# Moving the reference line

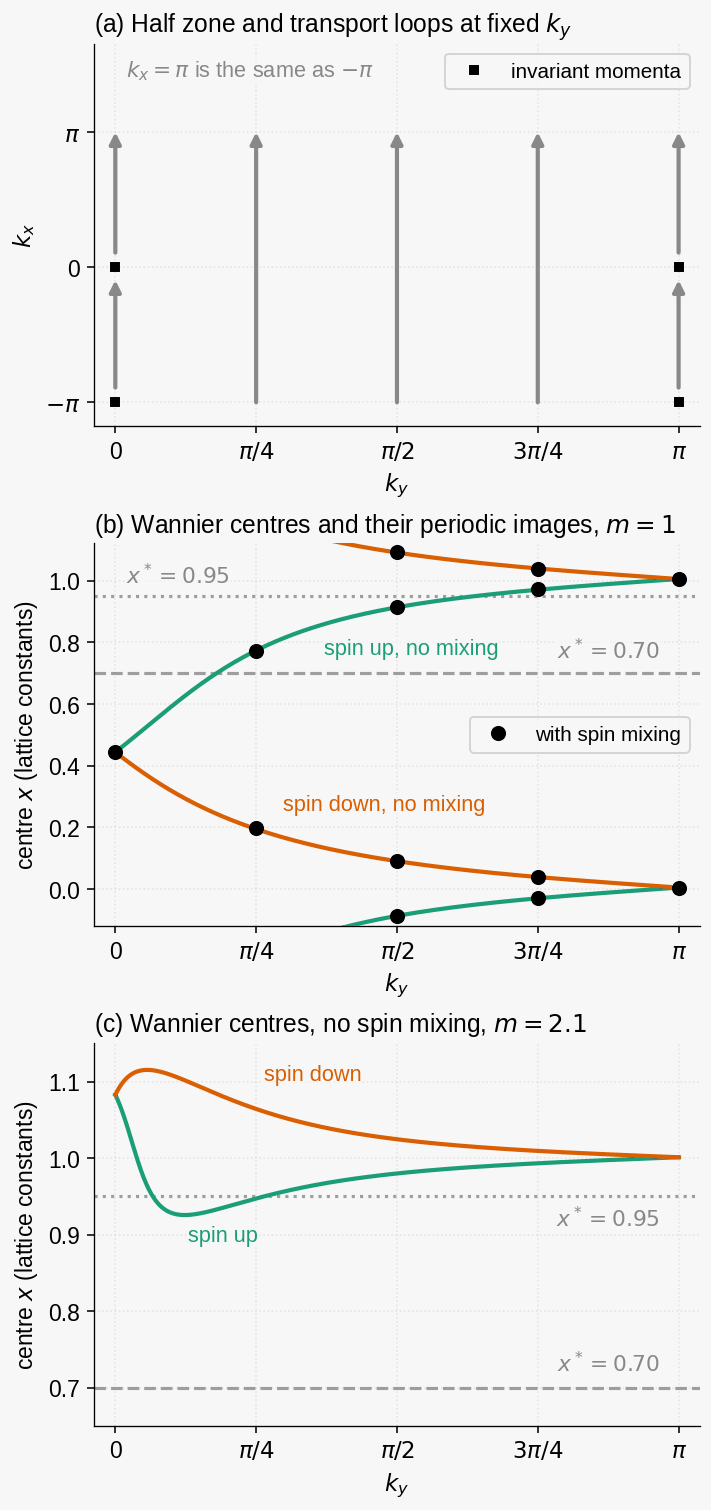

Model: independent electrons on a square lattice, time-reversal symmetric, two occupied bands; $m$ is the orbital mass in units of the hopping. For each $k_y$, the occupied states are carried along $k_x$ as in (a). The phase they pick up gives the Wannier centres $x$, defined up to whole lattice constants.

The recipe: draw a line at $x^*$, avoiding the centres at $k_y=0$ and $\pi$, and count how often the centres cross it. Odd means topological insulator, even means ordinary.

But $x^*$ is my choice. In (c), I followed teal along the dotted line, then looked at the dashed one. Different counts! Both even, though. In (b), both lines give odd. Why does the parity survive?

Idea: only the ends matter. A curve crosses a line an odd number of times exactly when it starts and finishes on opposite sides. Time reversal makes the centres meet at $k_y=0$ and again at $k_y=\pi$, up to whole lattice constants.

**Panel (c).** Teal and orange share both endpoints. Whatever they do in between, their counts are both odd or both even, so the total is even. Test with a new line at $x^*=1.05$: a ruler gives one crossing from each colour. Total 2. Good.

**Panel (b).** From the shared start near 0.44, teal climbs to about 1.00 and orange falls to about 0.00. Distances between ends:

$$(1.00-0.44)+(0.44-0.00)=1.00$$

Together they span one full lattice constant. So any allowed line, or its periodic image, separates the ends of exactly one of the two curves. The total is odd wherever I put it.

So $x^*$ sets which crossings I see, and the way the pairs reconnect sets the parity.

The curves leave out spin mixing. The black dots in (b) include it and sit on the curves at this scale, with the same reconnection. The count never needed the spin labels, only the meetings at the two ends.